Dear colleague,

Removing drift from computed nuclear forces and symmetrising them are both orthogonal projections, and three point masses standing for CO₂ show this in closed form. I assume an isolated molecule in no external field, whose energy is differentiable and unchanged by translations, rotations, reflections and exchange of like nuclei. Its true forces F⁰ then have no net force or torque and share the symmetry of the geometry. The computed forces are F = F⁰ + e, with error e.

Nucleus I has mass m_I and position r_I, measured from the centre of mass. Put M = Σ m_I, F_tot = Σ F_I and τ = Σ r_I × F_I, and measure force patterns by

⟨A,B⟩ = Σ A_I·B_I/m_I,   ‖A‖² = ⟨A,A⟩.

Take drift first. A rigid pattern R_I = m_I(a + b × r_I), with arbitrary vectors a and b, obeys ⟨R,F⟩ = a·F_tot + b·τ. The patterns free of net force and torque therefore form the orthogonal complement of the rigid ones. R itself carries force Ma and torque Jb, where J = Σ m_I(|r_I|² 1 − r_I r_Iᵀ) is the inertia tensor. Subtracting the rigid pattern with the same force and torque as F gives the orthogonal projection

F′_I = F_I − m_I F_tot/M − m_I b × r_I,   with Jb = τ.   (1)

For any pattern H free of force and torque, F − F′ is orthogonal to F′ − H, so ‖F − H‖² = ‖F − F′‖² + ‖F′ − H‖². Hence (1) is the smallest change that cancels both. Choosing H = F⁰ gives

‖F′ − F⁰‖² = ‖e‖² − |F_tot|²/M − b·τ.   (2)

Now place nuclei 1, 2, 3 (O, C, O) on the z axis at −d, 0, d. Then M = 2m_O + m_C and J = diag(J⊥, J⊥, 0), with J⊥ = 2m_O d². This tensor has no inverse, but Jb = τ is solvable, because forces acting on the axis give τ_z = 0. The undetermined b_z drops out of (1), since ẑ × r_I = 0. You may thus take b = τ/J⊥. Five independent rigid patterns remain, and four of the nine force components survive: two bends and two stretches.

With τ_y = d(F_3x − F_1x), equation (1) becomes

(F′_1x, F′_2x, F′_3x) = β(1, −2, 1),
β = [m_C(F_1x + F_3x) − 2m_O F_2x]/(2M),
F′_Iz = F_Iz − m_I F_tot,z/M,   (3)

and the y components follow the x formula. You can check the minimum property directly. Zero force and torque restrict the x components to multiples of (1, −2, 1), and minimising

(F_1x − β)²/m_O + (F_2x + 2β)²/m_C + (F_3x − β)²/m_O

returns the β of (3).

For symmetrisation, let G be a finite group of |G| orthogonal matrices S_g, each carrying nucleus I onto a like nucleus g(I). Define

(T_g F)_I = S_g⁻¹ F_g(I),   P = (1/|G|) Σ_g T_g.   (4)

Each T_g rotates or reflects vectors and permutes equal masses, so it preserves the norm and its adjoint is its inverse. The sum contains every inverse, so P is self-adjoint. Multiplying by any T_g merely reorders the sum, so T_g P = P and P² = P. Thus P is the orthogonal projector on symmetric patterns. Since PF⁰ = F⁰, the remaining error is Pe, and

‖Pe‖² = ‖e‖² − ‖F − PF‖² ≤ ‖e‖².   (5)

For our molecule take the eight matrices diag(±1, ±1, ±1), the group D₂h; the four that reverse z exchange the oxygens. The average removes all transverse components and the force on carbon, leaving

(PF)_3z = −(PF)_1z = (F_3z − F_1z)/2.   (6)

This symmetric stretch is invariant under the full infinite group D∞h, so eight operations suffice. It also lies among the patterns free of force and torque, so here P gives the same result with or without prior drift removal.

For numbers, take m_O = 16 amu and m_C = 12 amu. Assume for the model d = 1.2 Å and a true inward force of 500 meV/Å on each oxygen. The raw forces below are made up, with zero y components. Forces are in meV/Å, in the order O, C, O, and squared error norms in (meV/Å)²/amu.

Raw forces
x: 60, −25, 20
z: 530, 70, −490
squared error: 772.92

After drift removal, from (3)
x: 20, −40, 20
z: 490, 40, −530
squared error: 379.17

After symmetrisation, from (6)
x: 0, 0, 0
z: 510, 0, −510
squared error: 12.50

The general formula (2) predicts that drift removal lowers the raw value by |F_tot|²/M = 343.75 plus τ²/J⊥ = 50.00. Formula (5) predicts that symmetrisation lowers it by ‖F − PF‖² = 760.42. Both agree with the list. The final error, 10 meV/Å on each oxygen, is itself a symmetric stretch, which both projections leave unchanged.

How much do the two projections gain if one raw force comes out differently? The plot shows the three squared errors against F_3z, with the other raw forces held at their listed values, and the curves keep their order throughout. Drift removal gains least at F_3z = −600 meV/Å, where the net axial force vanishes, while symmetrisation recovers the true forces at F_3z = −470 meV/Å, where the error contains no symmetric stretch.

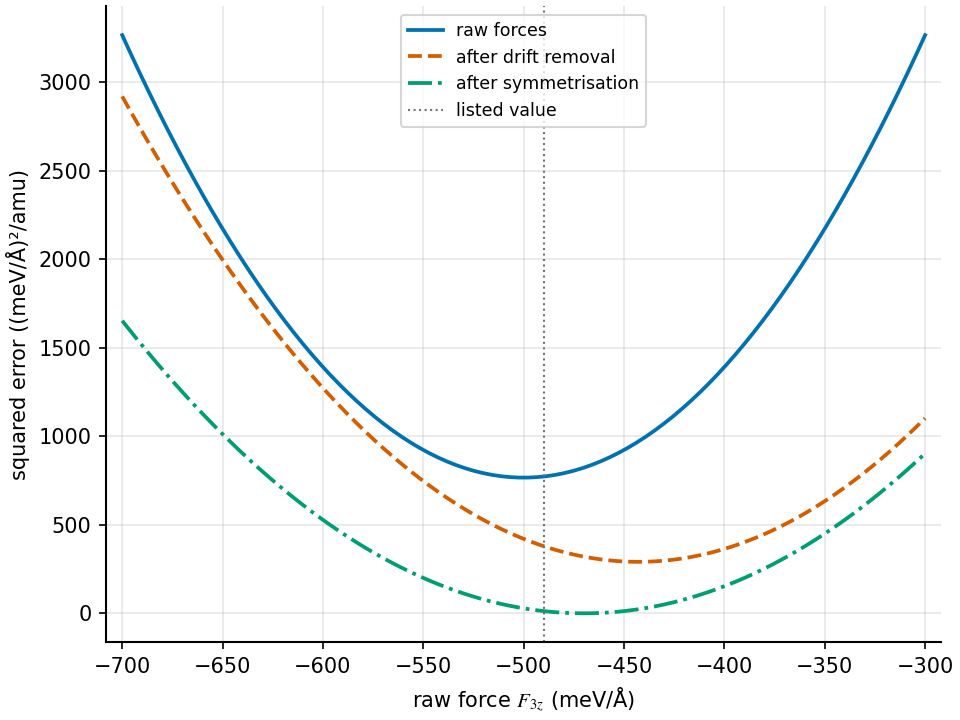

The choice of norm matters for drift removal. An axial error proportional to (m_C, −2m_O, m_C) has a net force, and (3) multiplies its unweighted sum Σ|e_I|² by 1 + 2(m_O − m_C)²/M² = 1.017. The guarantee (2) therefore belongs to the weights 1/m_I. The T_g preserve the unweighted norm as well, so symmetrisation cannot increase the error in either norm.

With best regards